Does more N₂ raise or lower the second-law yield bound for GaN grown with nitrogen atoms?

Question

A liquid gallium surface at 1100 K grows GaN in a steady flow of N₂ and N atoms. The partial pressures at the surface are 1 Pa of N₂ and 0.001 Pa of N. The N₂ pressure is below the equilibrium pressure of GaN over liquid gallium, so growth from N₂ is uphill and has to be paid for by the recombination of atoms.

How does the second-law limit on growth per recombination respond if I change one thing at a time:

(1) ten times the N pressure,
(2) ten times the N₂ pressure,
(3) a surface hotter by 50 K,
(4) gallium diluted to an activity of 0.1?

My guess for (2) is that the limit falls, because extra N₂ weakens the drive for recombination.

Answer

Your guess for (2) has the wrong sign in this gas. Extra N₂ weakens the drive, but it lowers the cost of growth by a larger fraction.

The bound

Take two independent net reactions, with rates in moles per area and time:

uphill: Ga(l) + ½ N₂ → GaN, rate J_up
downhill: 2 N → N₂, rate J_down

A nitrogen atom that enters the crystal directly, Ga + N → GaN, counts as one uphill step plus half a downhill step. The net output of N₂ is therefore J_down − ½ J_up.

The premises are a steady surface inventory, one temperature T for the solid, liquid and gas, ideal gases with thermally populated internal states, and no work delivered by ions, light or current. With the chemical potentials μ, define

A = 2μ(N) − μ(N₂), the free energy released per mole of N₂ formed by recombination,
B = μ(GaN) − μ(Ga) − ½ μ(N₂), the free energy needed per mole of GaN.

Adding up the free energy released by all species gives T times the entropy production σ per area:

Tσ = A J_down − B J_up ≥ 0.

For A > 0, B > 0 and J_down > 0 this becomes

J_up/J_down ≤ Y, with Y = A/B.

For pure liquid gallium and stoichiometric GaN,

A = RT ln[p_N²/(K_d p_N₂)]
B = ½ RT ln(p_eq/p_N₂).

Here K_d is the equilibrium value of p_N²/p_N₂, and p_eq is the N₂ pressure at which GaN, liquid gallium and N₂ coexist.

Starting values

The numbers belong to a model of GaN growth with assumed reaction data, taken as independent of temperature. Dissociation of N₂ has an assumed enthalpy ΔH_d = 950 kJ/mol and entropy ΔS_d = 130 J/(mol K). Decomposition of GaN into Ga(l) + ½ N₂ has an assumed enthalpy ΔH_g = 130 kJ/mol and entropy ΔS_g = 120 J/(mol K), per mole of GaN. The standard pressure is p° = 100000 Pa. Then

K_d = p° exp[−(ΔH_d − TΔS_d)/(RT)] = 4.78 × 10⁻³⁴ Pa
p_eq = p° exp[−2(ΔH_g − TΔS_g)/(RT)] = 1.55 × 10⁵ Pa.

Your gas has A = 575 kJ/mol and B = 54.6 kJ/mol, so Y = 10.5. Each change below starts from this state and leaves the other conditions fixed.

(1) Ten times the N pressure

Reasoning: The cost B does not contain p_N. Two atoms enter each recombination, so A gains 2RT ln 10. The bound must rise.

Calculation: ΔY = 2RT ln 10 / B = 0.771. The new bound is 11.3.

(2) Ten times the N₂ pressure

Reasoning: Recombination makes one N₂, so A loses RT ln 10. Growth uses half an N₂, so B loses ½ RT ln 10. The loss in A is twice the loss in B, but A itself is more than twice B. The fractional loss is therefore larger in B, and the quotient rises.

Calculation: With s = RT ln 10,

ΔY = (A − s)/(B − s/2) − A/B = s(A/2 − B)/[B(B − s/2)] = 2.04.

The new bound is 12.6. The N₂ pressure is still below p_eq, so B − s/2 is positive and growth from N₂ remains uphill.

The formula also shows when your guess would be right: the sign reverses for A < 2B. Setting A = 2B cancels p_N₂ and leaves the crossover

p_N* = √(K_d p_eq) = 8.60 × 10⁻¹⁵ Pa.

As a check, replace the starting N pressure by 2 × 10⁻¹⁵ Pa, which is below p_N*. The same tenfold increase in N₂ now lowers the bound from 1.51 to 1.40.

The second-law bound Y is plotted against the N₂ pressure for pure liquid gallium at 1100 K, with the N pressure held at 0.001 Pa, at p_N* and at 2 × 10⁻¹⁵ Pa. Extra N₂ raises the bound on the top curve, leaves it at 2 on the middle one and lowers it on the bottom one.

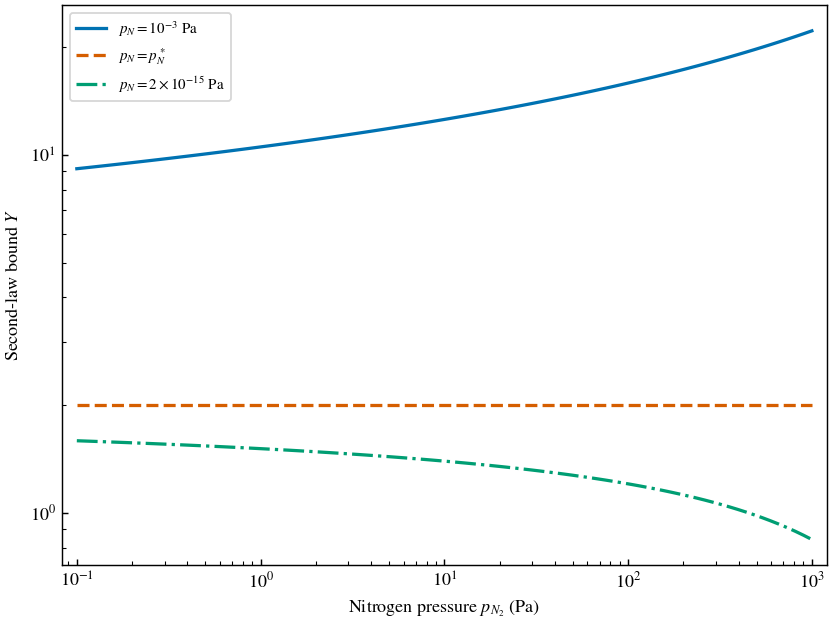

(3) A surface hotter by 50 K

Reasoning: At fixed partial pressures, heating favours the side with the higher entropy at those pressures, which in both reactions here is the side with more gas. Dissociation of N₂ turns one gas molecule into two atoms, so the drive for the reverse reaction shrinks. Decomposition of GaN releases gas, so the cost of growth increases. Both effects lower the bound.

Calculation: Inserting K_d and p_eq into A and B makes both linear in T. For a temperature rise ΔT,

decrease of A = ΔT {ΔS_d − R ln[p_N²/(p° p_N₂)]} = 17.0 kJ/mol
increase of B = ΔT {ΔS_g − ½ R ln(p_N₂/p°)} = 8.39 kJ/mol.

The bound falls by 1.67, to 8.86. The drive A loses 3.0 percent while the cost B grows by 15 percent, so the larger fractional change is in the cost.

(4) Gallium diluted to an activity of 0.1

Reasoning: Recombination involves no gallium, so A stays put. Diluted gallium has a lower chemical potential, and lifting it into GaN costs more. The bound must fall.

Calculation: With gallium activity a relative to the pure liquid, μ(Ga) changes by RT ln a, and B becomes B − RT ln a. For your dilution the cost rises to 75.7 kJ/mol. The bound falls by 2.93, to 7.60.

What the shifts mean for growth

The inequality limits J_up/J_down; it does not fix the growth rate. A second limit follows if you add the premise that the surface consumes no N₂ on balance. The net output J_down − ½ J_up must then be at least zero, which gives

J_up/J_down ≤ 2.

This is the nitrogen balance: at most one GaN per atom consumed. With both conditions, the upper limit is the smaller of A/B and 2.

Your starting gas and all four changed states have A/B above 2. Under the added premise their combined limit therefore stays at 2, although the second-law bound moves in each case. In the atom-poor check under (2), A/B is below 2 both before and after the change, so there the second law sets the combined limit, and extra N₂ lowers it.